**Question: Can I get the voltage acceleration of gate breakdown from two spot counts, one with and one without drain bias?**

I have an exercise on n-channel SiON transistors that stay under stress after their first breakdown, so that every later breakdown spot is counted too. The data were made for the exercise and rounded as readings are.

Two sets of 400 transistors each are stressed for 10000 s at gate voltage VG = 2.0 V, with source and substrate grounded. The threshold voltage is VT = 0.40 V, with a standard error of 10 mV common to all transistors.

- Set 1, drain at 0 V: N₀ = 2380 spots in total.
- Set 2, drain at VD = 1.55 V, just below the edge of saturation: ND = 452 spots in total.

The spot rate is supposed to grow exponentially with the local gate overdrive. How do I get the exponent and the prefactor from these counts, and how far can I trust them?

**Answer**

Yes. The ratio of the counts fixes the exponent, and the count at zero drain bias then fixes the prefactor. The two come out with very different precision.

**1. The model**

Let s = x/L run from 0 at the source to 1 at the drain, and let V(s) be the channel potential relative to the source. The local overdrive is u(s) = VG − VT − V(s). Its end values are

u₀ = VG − VT = 1.60 V at the source,
uL = u₀ − VD = 0.0500 V at the drain.

The premises are these:

- The channel is gradual and follows the square law, with mobility, oxide capacitance and VT constant along it.
- Spots form independently, at a rate constant in time, and uniformly across the width. Existing spots change neither the bias nor the channel profile.
- A slice ds of the channel produces spots at the rate K exp(g u) ds per transistor.

The gate-to-channel voltage is VG − V(s) = u + VT. A rate exponential in this voltage therefore has the same g as one exponential in u, and the factor exp(g VT) is contained in K. The unknowns are g, in 1/V, and K, the rate of a whole gate extrapolated to zero overdrive.

**2. How drain bias shrinks the effective area**

The drain current is proportional to −u du/ds and is the same at every s. Hence u² falls linearly:

u² = u₀² − (u₀² − uL²) s, so ds = −2u du/(u₀² − uL²).

At zero drain bias u = u₀ everywhere, and the rate per transistor is R₀ = K exp(g u₀). Under drain bias, the rate divided by R₀ is

F = ∫ exp[g(u − u₀)] · 2u du/(u₀² − uL²), taken from uL to u₀.

An antiderivative of u exp(gu) is (gu − 1) exp(gu)/g². This gives

F = 2[(g u₀ − 1) − (g uL − 1) exp(−g(u₀ − uL))] / [g²(u₀² − uL²)].

F is the effective breakdown area as a fraction of the gate area: a gate of area F·A at zero drain bias would collect spots at the same rate as the real gate of area A under drain bias.

Two pure numbers do the rest of the work, a = g u₀ and r = uL/u₀ = 0.0312. With E = exp(−a(1 − r)),

F(a, r) = 2[(a − 1) − (ra − 1)E] / [a²(1 − r²)].

**3. Solving for g and K**

Both sets have the same size and stress time, so the estimate of F is

F = ND/N₀ = 0.190.

There is one solution for a. With w = u/u₀, F is the average of exp(−a(1 − w)) over w from r to 1 with weight 2w/(1 − r²). Each exponential with w < 1 decreases as a grows, so F falls steadily from 1 at a = 0 towards 0. Solving F(a, r) = ND/N₀ numerically gives

a = 9.42, g = a/u₀ = 5.89 per volt.

The area fraction F falls steadily as g grows and crosses the measured ratio ND/N₀ = 0.190 only once, at g = 5.89 per volt. The curve is the closed form for F plotted against g, with u₀ = 1.60 V and uL = 0.0500 V held fixed.

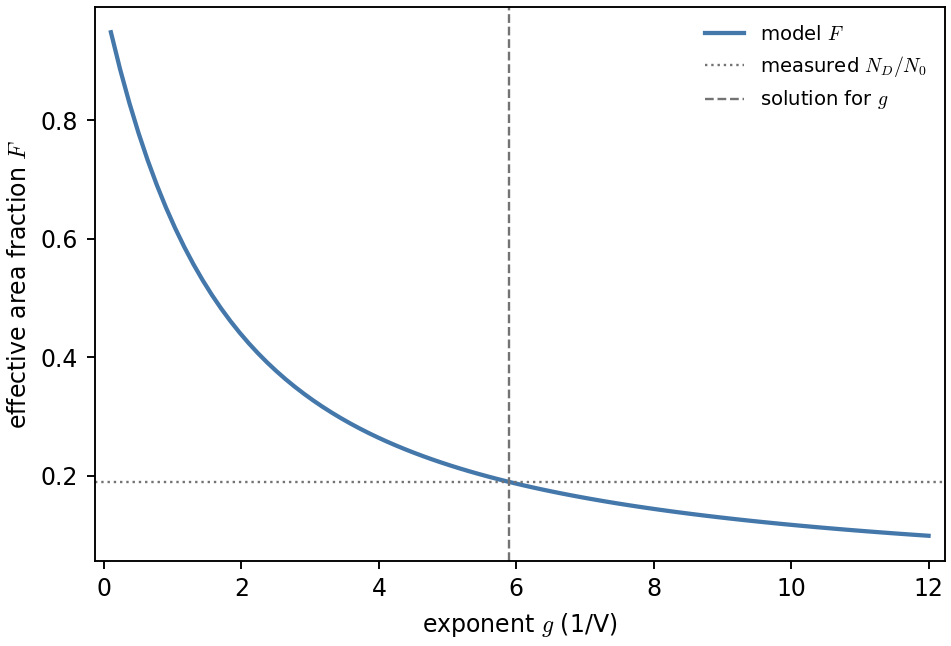

The count at zero drain bias gives

R₀ = N₀/(number of transistors × time) = 5.95 × 10⁻⁴ per second per transistor,
K = R₀ exp(−a) = 4.8 × 10⁻⁸ per second per transistor.

**4. From data errors to the error of g**

First, the response of F to a. Define q = −d ln F/d ln a at fixed r. Differentiating the closed form gives

q = 2 − a{1 − E[1 − r(1 − r)a]} / [(a − 1) − (ra − 1)E] = 0.881.

Differentiating under the integral instead shows what q means: q = g(u₀ − ū), where ū is the overdrive averaged over the places where spots form.

Next, the response to r. The lower limit of the integral contributes −2rE/(1 − r²), and the normalisation contributes 2rF/(1 − r²). Together,

∂ ln F/∂r = 2r(1 − E/F)/(1 − r²).

An error in VT shifts u₀ and uL by the same δu₀ = −δVT. Since r = 1 − VD/u₀, this means δr = (1 − r) δu₀/u₀. For small changes,

δ ln F = −q δ ln a + [2r(1 − E/F)/(1 + r)] δu₀/u₀.

Solve for δ ln a, and subtract δu₀/u₀ because g = a/u₀:

δ ln a = −δ ln F/q + b δu₀/u₀,
δ ln g = −δ ln F/q − (1 − b) δu₀/u₀,
with b = 2r(1 − E/F)/[(1 + r)q] = 0.069.

The counts are independent Poisson numbers, so each has a relative standard error of 1/√N. The ratio then has

σ(ln F) = √(1/N₀ + 1/ND) = 5.1 %.

VG and VD are taken as free of error. The two contributions to the relative error of g are

- counting: σ(ln F)/q = 5.8 %,
- threshold: (1 − b) σ(VT)/u₀ = 0.58 %.

Added in quadrature, they give

**g = 5.89 ± 0.34 per volt.**

The linear step can be checked by solving again with ln F moved up and down by one standard error, at fixed VT. This gives g = 5.55 and g = 6.24 per volt.

**5. Why K is so much less certain**

From ln K = ln R₀ − a, and with p = a/q = 10.7,

δ ln K = (1 − p) δ ln N₀ + p δ ln ND − a b δu₀/u₀.

N₀ enters twice, once through R₀ and once through a. Treating R₀ and a as independent would therefore give a wrong error. The correct variance is

σ²(ln K) = (1 − p)²/N₀ + p²/ND + [a b σ(VT)/u₀]²,

so σ(ln K) = 0.54. One standard error in ln K multiplies or divides K by 1.7:

**K = 4.8 × 10⁻⁸ per second per transistor, within a factor of 1.7.**

The source-end rate R₀, by contrast, has a relative error of 1/√N₀ = 2.0 %. The large error of K comes from extrapolating from u₀ down to zero overdrive.

This suggests quoting the rate at the overdrive where the data fix it best. For a gate at uniform overdrive u, the model rate is R(u) = R₀ exp[−g(u₀ − u)]. With VT held fixed and y = p(1 − u/u₀), the counting errors give

σ²(ln R) = (1 − y)²/N₀ + y²/ND.

The minimum lies at y = ND/(N₀ + ND), where the variance equals 1/(N₀ + ND). For these data that is u = 1.58 V, with a relative error of 1.9 %. The minimum uses every spot from both sets.

**6. Could you have set uL = 0 from the start?**

For these data, yes. At uL = 0 the area fraction reduces to

F = 2(a − 1 + exp(−a))/a².

Solving this with the same ratio gives g = 5.88 per volt. The shift can also be derived. At fixed F, d ln a/dr = (∂ ln F/∂r)/q, which starts as 2r(1 − exp(−a)/F)/q for small r. Integrating from 0 to r gives, to leading order,

Δ ln a = r²(1 − exp(−a)/F)/q.

The term linear in r is absent because the weight 2u du vanishes at u = 0: the last bit of overdrive at the drain occupies a length proportional to uL². Here the relative shift is 0.11 %, less than a tenth of the counting error of g.

The same weight explains why b is small and why the threshold error acts on g mainly through the division g = a/u₀. To sharpen g with this pair of biases, collect more spots under drain bias first: the term 1/ND is the larger part of σ²(ln F).